\section*{Pulsed and background gradients in the electrolyte of a model porous graphite electrode}

\subsection*{Problem}

I want the diffusion coefficient of an electrolyte that fills the pores of a graphite electrode, as read from a pulsed-gradient spin echo (PGSE) while a constant background gradient also acts on the spins. I work with a model of the filled electrode, and every result below belongs to that model.

\paragraph{Model.}
The static field lies along $z$, and by a gradient I mean the gradient of the $z$ component of the field. I divide the pore liquid into regions. I treat each region as an unbounded medium in which the spins diffuse freely with a scalar effective diffusion coefficient $D$, in a background gradient $\mathbf G_0$ that is uniform in space and constant in time. No spin passes from one region to another during the sequence, and the signals of the regions add. All regions share the same $D$ and the same transverse relaxation time $T_2$. The observed spins are uncoupled. I assume a gyromagnetic ratio $\gamma=100\ \mathrm{ms^{-1}\,mT^{-1}}$ (angular frequency per unit field) and a diffusion coefficient $D=100\ \mu\mathrm{m^2/s}$.

For the background I consider two cases. In the \emph{uniform case} all regions have $\mathbf G_0=(g,0,0)$, with an assumed $g=0.2\ \mathrm{T/m}$. In the \emph{distributed case} the three Cartesian components of $\mathbf G_0$ are independent Gaussian variables over the population of spins. Their means are $(g,0,0)$, with the same $g$, and each has an assumed standard deviation $\sigma=0.5\ \mathrm{T/m}$.

\paragraph{Sequence.}
An ideal, instantaneous $\pi/2$ pulse at $t=0$ creates uniform transverse magnetisation. An ideal, instantaneous $\pi$ pulse follows at $t=\tau=10\ \mathrm{ms}$, and I read the echo at $t=2\tau$. Two rectangular gradient pulses $\mathbf G=(G,0,0)$ of equal sign have the duration $\delta=2\ \mathrm{ms}$ each. The first begins at $t_1=3\ \mathrm{ms}$ and the second at $t_1+\Delta$, with $\Delta=10\ \mathrm{ms}$. The amplitude is $|G|=5\ \mathrm{T/m}$, and I record the echo for both signs of $G$ and for $G=0$. The delay between the end of the second pulse and the echo is
\begin{equation}
t_2=2\tau-t_1-\Delta-\delta .
\label{eq:t2}
\end{equation}

\paragraph{Evaluation.}
Let $S(G)$ be the echo signal summed over the regions. I define the diffusion weighting $b$ as the value that $-D^{-1}\ln[S(G)/S(0)]$ takes without any background gradient. An analysis that ignores the background then returns the apparent coefficient $D_{\rm app}$, and averaging over the two signs of $G$ returns $D_{\rm av}$:
\begin{equation}
D_{\rm app}(G)=-\frac1b\ln\frac{S(G)}{S(0)},\qquad
D_{\rm av}=\frac{D_{\rm app}(G)+D_{\rm app}(-G)}{2}.
\label{eq:Dapp}
\end{equation}

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Derive the echo attenuation $E$ of one region for arbitrary $\mathbf G$ and $\mathbf G_0$.
\item[(b)] Evaluate its terms, $D_{\rm app}(\pm G)$ and $D_{\rm av}$ in the uniform case.
\item[(c)] Find $D_{\rm app}(\pm G)$ and $D_{\rm av}$ in the distributed case.
\item[(d)] Replace each gradient pulse by a bipolar pair: two lobes of opposite sign, each of duration $\delta$, whose leading edges are $d=5\ \mathrm{ms}$ apart. The first pair is centred $c=5\ \mathrm{ms}$ after the excitation and the second the same time before the echo. Find the order of signs that cancels the cross term between $\mathbf G$ and $\mathbf G_0$, the amplitude that keeps $b$ unchanged, and the error left in the distributed case if the second pair comes late by $\varepsilon=0.1\ \mathrm{ms}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Attenuation in one region}

I write the transverse magnetisation in the rotating frame as $m=M_x+iM_y$, with the convention that a positive field offset turns its phase in the negative sense. The total gradient is $\mathbf G_0+p(t)\mathbf G$, where the waveform $p(t)$ equals $1$ during the two pulses and $0$ between and outside them. With $\omega_0$ the uniform frequency offset of the region, the Bloch--Torrey equation for free isotropic diffusion reads
\begin{equation}
\frac{\partial m}{\partial t}
=-i\Bigl\{\omega_0+\gamma\,[\mathbf G_0+p(t)\mathbf G]\cdot\mathbf r\Bigr\}m
+D\nabla^2m-\frac{m}{T_2}.
\label{eq:BT}
\end{equation}
I take the $\pi$ pulse about the $x$ axis of the rotating frame, so it replaces $m$ by $m^*$. The function $u$, defined as $m$ before the pulse and as $m^*$ after it, is therefore continuous at $t=\tau$. Conjugating Eq.~\eqref{eq:BT} reverses the sign of the precession term and leaves the other two terms in the same form. Hence $u$ obeys Eq.~\eqref{eq:BT} with the precession term multiplied by $s(t)$, where $s=+1$ for $t<\tau$ and $s=-1$ for $t>\tau$.

I introduce the two running integrals
\begin{equation}
f_0(t)=\int_0^t s(t')\,dt',\qquad
f_p(t)=\int_0^t s(t')\,p(t')\,dt',
\label{eq:f}
\end{equation}
which both have the dimension of time, and the wave vector
\begin{equation}
\mathbf k(t)=\gamma\,[f_0(t)\,\mathbf G_0+f_p(t)\,\mathbf G].
\label{eq:k}
\end{equation}
For the uniform initial magnetisation $m_0$ I try
\begin{equation}
u(\mathbf r,t)=m_0\,\psi(t)\,
\exp\!\left[-\frac{t}{T_2}-i\omega_0f_0(t)-i\,\mathbf k(t)\cdot\mathbf r\right],
\qquad \psi(0)=1 .
\end{equation}
The time derivative of the exponent reproduces the precession and relaxation terms, and the Laplacian gives a factor $-k^2$. What remains is
\begin{equation}
\frac{d\psi}{dt}=-Dk^2(t)\,\psi .
\label{eq:psi}
\end{equation}
At $t=2\tau$ the integral $f_0$ vanishes because the two halves of the sequence are equally long, and $f_p$ vanishes because the two pulses have equal areas and opposite $s$. The phase is then zero at every position and for every offset $\omega_0$, so the regions add in phase. I define $E=\psi(2\tau)$, the echo amplitude divided by $m_0e^{-2\tau/T_2}$. Integrating Eq.~\eqref{eq:psi} and expanding the square of Eq.~\eqref{eq:k}, I get
\begin{equation}
\ln E=-\gamma^2D\,\bigl[B\,G_0^2+A\,G^2+C\,\mathbf G\cdot\mathbf G_0\bigr],
\label{eq:quad}
\end{equation}
with three coefficients of dimension time cubed,
\begin{equation}
B=\int_0^{2\tau}f_0^2\,dt,\qquad
A=\int_0^{2\tau}f_p^2\,dt,\qquad
C=2\int_0^{2\tau}f_0f_p\,dt .
\label{eq:ABC}
\end{equation}
Equations~\eqref{eq:quad} and \eqref{eq:ABC} hold for any waveform with $f_p(2\tau)=0$. Setting $\mathbf G_0=0$ identifies the diffusion weighting as $b=\gamma^2AG^2$.

\paragraph{Background term.}
The function $f_0$ is a triangle, equal to $t$ in the first half and to $2\tau-t$ in the second. The halves contribute equally:
\begin{equation}
B=2\int_0^\tau t^2\,dt=\tfrac23\tau^3 .
\label{eq:B}
\end{equation}

\paragraph{Pulsed term.}
I require each pulse to lie within its own half, that is $t_1\ge0$, $t_2\ge0$ and $t_1+\delta\le\tau\le t_1+\Delta$. Then $f_p$ is a trapezoid. It rises with unit slope from $0$ to $\delta$ during the first pulse, stays at $\delta$ for a time $\Delta-\delta$, and falls back to $0$ during the second pulse. The two ramps and the plateau give
\begin{equation}
A=2\int_0^\delta v^2\,dv+\delta^2(\Delta-\delta)
=\delta^2\left(\Delta-\frac{\delta}{3}\right).
\label{eq:A}
\end{equation}

\paragraph{Cross term.}
I split the integral for $C$ at $t=\tau$. In the first half $f_0=t$. On the ramp I put $t=t_1+v$, so that $f_p=v$, and on the plateau $f_p=\delta$. The first half of $\int f_0f_p\,dt$ is thus
\begin{align}
J(t_1)&=\int_0^\delta(t_1+v)\,v\,dv+\delta\int_{t_1+\delta}^{\tau}t\,dt \nonumber\\
&=\frac{t_1\delta^2}{2}+\frac{\delta^3}{3}
+\frac{\delta}{2}\left[\tau^2-(t_1+\delta)^2\right] \nonumber\\
&=\frac{\delta}{2}\left(\tau^2-t_1^2-\delta t_1-\frac{\delta^2}{3}\right).
\label{eq:J}
\end{align}
In the second half I count time backwards from the echo, $t'=2\tau-t$. Then $f_0=t'$, while $f_p$ is zero up to $t'=t_2$, rises to $\delta$ at $t'=t_2+\delta$, and stays there up to $t'=\tau$. This is the same integral with $t_2$ in place of $t_1$. Therefore $C=2[J(t_1)+J(t_2)]$, or
\begin{equation}
C=\delta\left[2\tau^2-t_1^2-t_2^2-\delta(t_1+t_2)-\tfrac23\delta^2\right].
\label{eq:C}
\end{equation}
Inserting the three coefficients in Eq.~\eqref{eq:quad}, I obtain the attenuation:
\begin{equation}
\boxed{\begin{aligned}
\ln E=-\gamma^2D\Bigl\{&\tfrac23\tau^3G_0^2
+\delta^2\Bigl(\Delta-\frac{\delta}{3}\Bigr)G^2\\
&-\delta\Bigl[t_1^2+t_2^2+\delta(t_1+t_2)+\tfrac23\delta^2-2\tau^2\Bigr]
\mathbf G\cdot\mathbf G_0\Bigr\}.
\end{aligned}}
\label{eq:main}
\end{equation}
Its premises are free diffusion, a background gradient that is uniform and constant for each spin from excitation to echo, ideal radio-frequency pulses, and one rectangular gradient pulse in each half.

The triangle $f_0$ and the trapezoid $f_p$ are nowhere negative and they overlap, so $C>0$. No placement of these two pulses within their halves can remove the cross term. A pulsed gradient parallel to the background attenuates the echo more than an antiparallel one of the same size.

\subsubsection*{(b) Uniform background}

Equation~\eqref{eq:t2} gives $t_2=5\ \mathrm{ms}$. The first pulse ends at $5\ \mathrm{ms}$ and the second begins at $13\ \mathrm{ms}$, so each lies within its own half. From Eqs.~\eqref{eq:B}, \eqref{eq:A} and \eqref{eq:C},
\begin{align}
B&=\tfrac23\,(10\ \mathrm{ms})^3=666.7\ \mathrm{ms^3},\\
A&=(2\ \mathrm{ms})^2\times 9.333\ \mathrm{ms}
=37.33\ \mathrm{ms^3},\\
C&=2\ \mathrm{ms}\times
\bigl(200.00-34.00
-16.00-2.67\bigr)\ \mathrm{ms^2}\nonumber\\
&=294.7\ \mathrm{ms^3}.
\end{align}
I abbreviate the common prefactor as
\begin{equation}
\kappa=\gamma^2D=10\ \mathrm{cm^2\,T^{-2}\,ms^{-3}} .
\end{equation}
Multiplied by a time cubed, it has the dimension of an inverse squared gradient, so each term of $\ln E$ is a pure number. From here on $G$ stands for the positive amplitude, and I write the sign explicitly. The three terms are
\begin{align}
\kappa Bg^2&=0.667\ \mathrm{m^2\,T^{-2}}\times(0.2\ \mathrm{T/m})^2=0.0267,\\
\kappa AG^2&=0.0373\ \mathrm{m^2\,T^{-2}}\times(5\ \mathrm{T/m})^2=0.933,\\
\kappa CGg&=0.295\ \mathrm{m^2\,T^{-2}}\times 5\ \mathrm{T/m}\times 0.2\ \mathrm{T/m}=0.295.
\end{align}
The second of them is $bD$, with $b=9.33\ \mathrm{ms}/\mu\mathrm{m^2}$. The cross term is more than ten times the term of the background alone. The echo amplitudes are
\begin{equation}
E(0)=0.974,\qquad E(+G)=0.285,\qquad E(-G)=0.514.
\end{equation}
Dividing by the echo at $G=0$ removes relaxation and the term in $B$, since neither depends on $G$. The cross term survives the division, and Eq.~\eqref{eq:Dapp} becomes
\begin{equation}
D_{\rm app}(\pm G)=D\left(1\pm\frac{Cg}{AG}\right).
\label{eq:Duni}
\end{equation}
The ratio $g/G=0.0400$ is amplified here by $C/A=7.89$, which makes the relative error $\pm31.6\,\%$:
\begin{equation}
D_{\rm app}(+G)=131.6\ \mu\mathrm{m^2/s},\qquad
D_{\rm app}(-G)=68.4\ \mu\mathrm{m^2/s}.
\end{equation}
The error is odd in $G$, so $D_{\rm av}=D$. In the uniform case the two signs of the pulsed gradient suffice to recover the diffusion coefficient.

As a function of the signed amplitude, $\ln E$ is a downward parabola. Its derivative vanishes at the amplitude
\begin{equation}
G_*=-\frac{Cg}{2A}=-0.789\ \mathrm{T/m},
\end{equation}
so the largest echo occurs with the pulses switched on and opposed to the background. For signed amplitudes between $2G_*$ and $0$ the echo exceeds $E(0)$, and the apparent diffusion coefficient is negative.

\subsubsection*{(c) Distributed background}

The signals of the regions add, so I have to average $E$ itself over $\mathbf G_0$ before taking the logarithm. I denote this average by $\bar E$. Both the distribution and Eq.~\eqref{eq:quad} factorise in the Cartesian components of $\mathbf G_0$. The cross term contains the $x$ component, which I call $\xi$. The factor belonging to it is
\begin{equation}
I_x(\pm G)=\int_{-\infty}^{\infty}\frac{d\xi}{\sqrt{2\pi}\,\sigma}
\exp\!\left[-\frac{(\xi-g)^2}{2\sigma^2}-\kappa B\xi^2\mp\kappa CG\xi\right].
\label{eq:Ix}
\end{equation}
I combine the first two terms of the exponent by completing the square:
\begin{equation}
\frac{(\xi-g)^2}{2\sigma^2}+\kappa B\xi^2
=\frac{(\xi-g_w)^2}{2\sigma_w^2}+\frac{\kappa Bg^2}{w},
\end{equation}
where
\begin{equation}
w=1+2\kappa B\sigma^2,\qquad g_w=\frac{g}{w},\qquad \sigma_w^2=\frac{\sigma^2}{w}.
\label{eq:w}
\end{equation}
Regions with a strong background lose more of their signal even at $G=0$. The echo therefore samples a narrower Gaussian, with mean $g_w$ and variance $\sigma_w^2$. For a Gaussian variable with these moments, the mean of $e^{-\lambda\xi}$ is $\exp(-\lambda g_w+\lambda^2\sigma_w^2/2)$. With $\lambda=\pm\kappa CG$ this gives
\begin{equation}
I_x(\pm G)=\frac{1}{\sqrt w}
\exp\!\left[-\frac{\kappa Bg^2}{w}\mp\kappa CGg_w+\tfrac12\kappa^2C^2G^2\sigma_w^2\right].
\end{equation}
The $y$ and $z$ components have zero mean and no cross term, and each contributes a factor $w^{-1/2}$. Restoring the factor $e^{-\kappa AG^2}$, I find
\begin{align}
\bar E(0)&=w^{-3/2}\exp\!\left(-\frac{\kappa Bg^2}{w}\right),\label{eq:E0}\\
\ln\frac{S(\pm G)}{S(0)}&=-\kappa AG^2\mp\kappa CGg_w+\tfrac12\kappa^2C^2G^2\sigma_w^2 .
\label{eq:ratio}
\end{align}
Division by $-b=-\gamma^2AG^2$ yields
\begin{equation}
D_{\rm app}(\pm G)=D\,(1\pm r_{\rm o}-r_{\rm e}),\qquad
r_{\rm o}=\frac{Cg_w}{AG},\qquad
r_{\rm e}=\frac{\kappa C^2\sigma_w^2}{2A},
\label{eq:Ddist}
\end{equation}
with $r_{\rm o}$ the error that is odd in the pulsed gradient and $r_{\rm e}$ the one that is even. For $\sigma\to0$ this reduces to Eq.~\eqref{eq:Duni}.

With the data of the problem,
\begin{equation}
w=1+2\times 0.667\ \mathrm{m^2\,T^{-2}}\times(0.5\ \mathrm{T/m})^2=1.333,
\end{equation}
so that $g_w=0.150\ \mathrm{T/m}$, $\sigma_w^2=0.1875\ \mathrm{T^2/m^2}$ and $\bar E(0)=0.637$. The two relative errors are
\begin{align}
r_{\rm o}&=7.89\times\frac{0.150\ \mathrm{T/m}}{5\ \mathrm{T/m}}=0.237,\\
r_{\rm e}&=\tfrac12\times 7.89\times 0.295\ \mathrm{m^2\,T^{-2}}
\times 0.1875\ \mathrm{T^2/m^2}=0.218.
\end{align}
They give
\begin{align}
D_{\rm app}(+G)&=101.9\ \mu\mathrm{m^2/s},\qquad
D_{\rm app}(-G)=54.5\ \mu\mathrm{m^2/s},\nonumber\\
D_{\rm av}&=D\,(1-r_{\rm e})=78.2\ \mu\mathrm{m^2/s}.
\end{align}
The value for $+G$ lies close to $D$ because $r_{\rm o}$ and $r_{\rm e}$ nearly cancel at this amplitude. Since $r_{\rm o}$ falls as $1/G$ and $r_{\rm e}$ does not depend on $G$, the two are equal at a single amplitude, $2g_w/(\kappa C\sigma_w^2)=5.43\ \mathrm{T/m}$.

Averaging over the two signs now leaves the result too low by $21.8\,\%$. Stronger pulses do not reduce this error. Nor does it show as curvature: by Eq.~\eqref{eq:ratio}, the logarithm of the geometric mean of $S(+G)$ and $S(-G)$ is a straight line in $b$ when I vary $G$ at fixed timing, and its slope is $-D_{\rm av}$. The error also persists for $g=0$, where the cross term in $\ln E$ averages to zero over the regions, because the regions in which it weakens the attenuation gain more signal than the opposite regions lose.

The error has an upper bound. By Eq.~\eqref{eq:w}, $\sigma_w^2$ grows monotonically with $\sigma$ towards $1/(2\kappa B)$, so
\begin{equation}
r_{\rm e}<\frac{C^2}{4AB}=0.872.
\end{equation}
The Cauchy--Schwarz inequality applied to Eq.~\eqref{eq:ABC} gives $C^2\le4AB$. Hence $D_{\rm av}$ stays positive for any width of the Gaussian distribution.

The width $\sigma$ is varied in the figure, which shows $D_{\rm app}(\pm G)$ and $D_{\rm av}$ from Eq.~\eqref{eq:Ddist} at $G=5\ \mathrm{T/m}$, $g=0.2\ \mathrm{T/m}$ and the timing of the problem. For a narrow distribution the two signs lie symmetrically about $D$, as in the uniform case, and their average recovers it. As $\sigma$ grows they approach each other but fall together towards $D\,[1-C^2/(4AB)]=12.8\ \mu\mathrm{m^2/s}$, so agreement between the two signs does not show that the background is harmless.

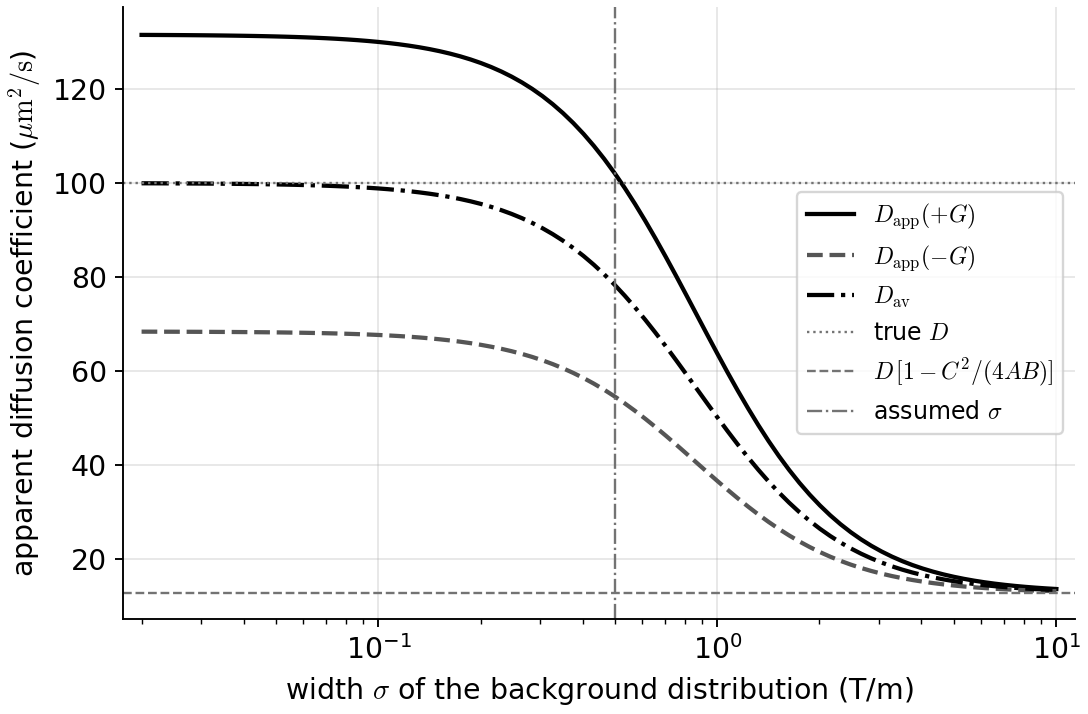

\subsubsection*{(d) Bipolar pairs}

Both errors in Eq.~\eqref{eq:Ddist} vanish with $C$, so I look for a waveform that makes $f_p$ orthogonal to $f_0$. I let the first pair have $p=+1$ in its first lobe and $p=-1$ in its second. To include a timing error, I place the centre of the second pair a time $c'$ before the echo, with $c'$ not necessarily equal to $c$. The lobes must not overlap and each pair must lie within its own half. This requires $d\ge\delta$, and both $c$ and $c'$ must lie between $(d+\delta)/2$ and $\tau-(d+\delta)/2$. The data meet these conditions, also with $c'=c-\varepsilon$.

The first pair makes $f_p$ a trapezoid of height $\delta$, base $d+\delta$ and top $d-\delta$, which returns to zero before the $\pi$ pulse. Its area is $\delta d$, and it is symmetric about $t=c$. Since $f_0=t$ is linear across it, its contribution to $\int f_0f_p\,dt$ is the area times the position of the centre, $\delta d\,c$.

The second pair produces a trapezoid of the same shape, multiplied by a sign $\eta$. It acts where $s=-1$. The applied order of lobes $(+,-,-,+)$ therefore gives $\eta=+1$, and the applied order $(+,-,+,-)$ gives $\eta=-1$. In the backward time $t'$ this trapezoid is centred at $c'$ and $f_0=t'$, so it contributes $\eta\,\delta d\,c'$. The integral of $f_p^2$ over each trapezoid is Eq.~\eqref{eq:A} with $d$ in place of $\Delta$. The coefficient $B$ is unchanged, and the other two become
\begin{equation}
A_{\rm b}=2\delta^2\left(d-\frac{\delta}{3}\right),\qquad
C_{\rm b}=2\delta d\,(c+\eta c').
\label{eq:bip}
\end{equation}
The cross term cancels for $\eta=-1$ and $c'=c$. The two pairs must be placed symmetrically about the $\pi$ pulse and must have the \emph{same} applied order of signs, $(+,-,+,-)$. Then $f_p$ is odd about $t=\tau$ while $f_0$ is even, and their product integrates to zero. With the order $(+,-,-,+)$ the two contributions add.

To keep $b$ unchanged I need $A_{\rm b}G_{\rm b}^2=AG^2$, where $G_{\rm b}$ is the amplitude of the lobes:
\begin{align}
A_{\rm b}&=2\times(2\ \mathrm{ms})^2\times 4.333\ \mathrm{ms}
=34.67\ \mathrm{ms^3},\\
G_{\rm b}&=G\sqrt{A/A_{\rm b}}=5.19\ \mathrm{T/m}.
\end{align}

If the second pair comes late by $\varepsilon$, then $c'=c-\varepsilon$, and for $\eta=-1$
\begin{equation}
C_{\rm b}=2\delta d\,\varepsilon
=2\times 2\ \mathrm{ms}\times 5\ \mathrm{ms}\times 0.1\ \mathrm{ms}
=2\ \mathrm{ms^3}.
\end{equation}
The average in part (c) started from Eq.~\eqref{eq:quad}, which holds for this waveform too, so I can use Eq.~\eqref{eq:Ddist} with $A_{\rm b}$, $C_{\rm b}$ and $G_{\rm b}$. The odd error is linear in $\varepsilon$ and amounts to $0.167\,\%$. The even error is quadratic in $\varepsilon$ and amounts to $10.8$ parts per million. For the order $(+,-,-,+)$ with $c'=c$, Eq.~\eqref{eq:bip} gives $C_{\rm b}=4\delta d\,c$, and the errors are $r_{\rm o}=0.167$ and $r_{\rm e}=0.108$.

The table lists the results for the distributed case, all at the same $b$, with the diffusion coefficients in $\mu\mathrm{m^2/s}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Applied lobes & Cross coefficient ($\mathrm{ms^3}$) & $D_{\rm app}(+)$ & $D_{\rm app}(-)$ & $D_{\rm av}$\\
\hline
$(+,+)$ & 294.7 & 101.9 & 54.5 & 78.2\\
$(+,-,-,+)$, $c'=c$ & 200.0 & 105.9 & 72.5 & 89.2\\
$(+,-,+,-)$, $c'=c-\varepsilon$ & 2.0 & 100.2 & 99.8 & 100.0\\
$(+,-,+,-)$, $c'=c$ & 0 & 100.0 & 100.0 & 100.0\\
\hline
\end{tabular}
\end{center}

The last row does not depend on the Gaussian form of the distribution. With $C_{\rm b}=0$, the attenuation of each region is the product of $e^{-\kappa BG_0^2}$ and $e^{-bD}$. The second factor is common to all regions and comes out of the average, so for any distribution of background gradients that meets the premises of the model
\begin{equation}
\frac{S(\pm G_{\rm b})}{S(0)}=e^{-bD}=0.393,\qquad
D_{\rm app}=D=100\ \mu\mathrm{m^2/s}.
\end{equation}
The background still costs signal through $B$: in the distributed case it multiplies every echo of this sequence by the factor $\bar E(0)=0.637$ of Eq.~\eqref{eq:E0}, which leaves $\bar E=0.250$ at the chosen diffusion weighting.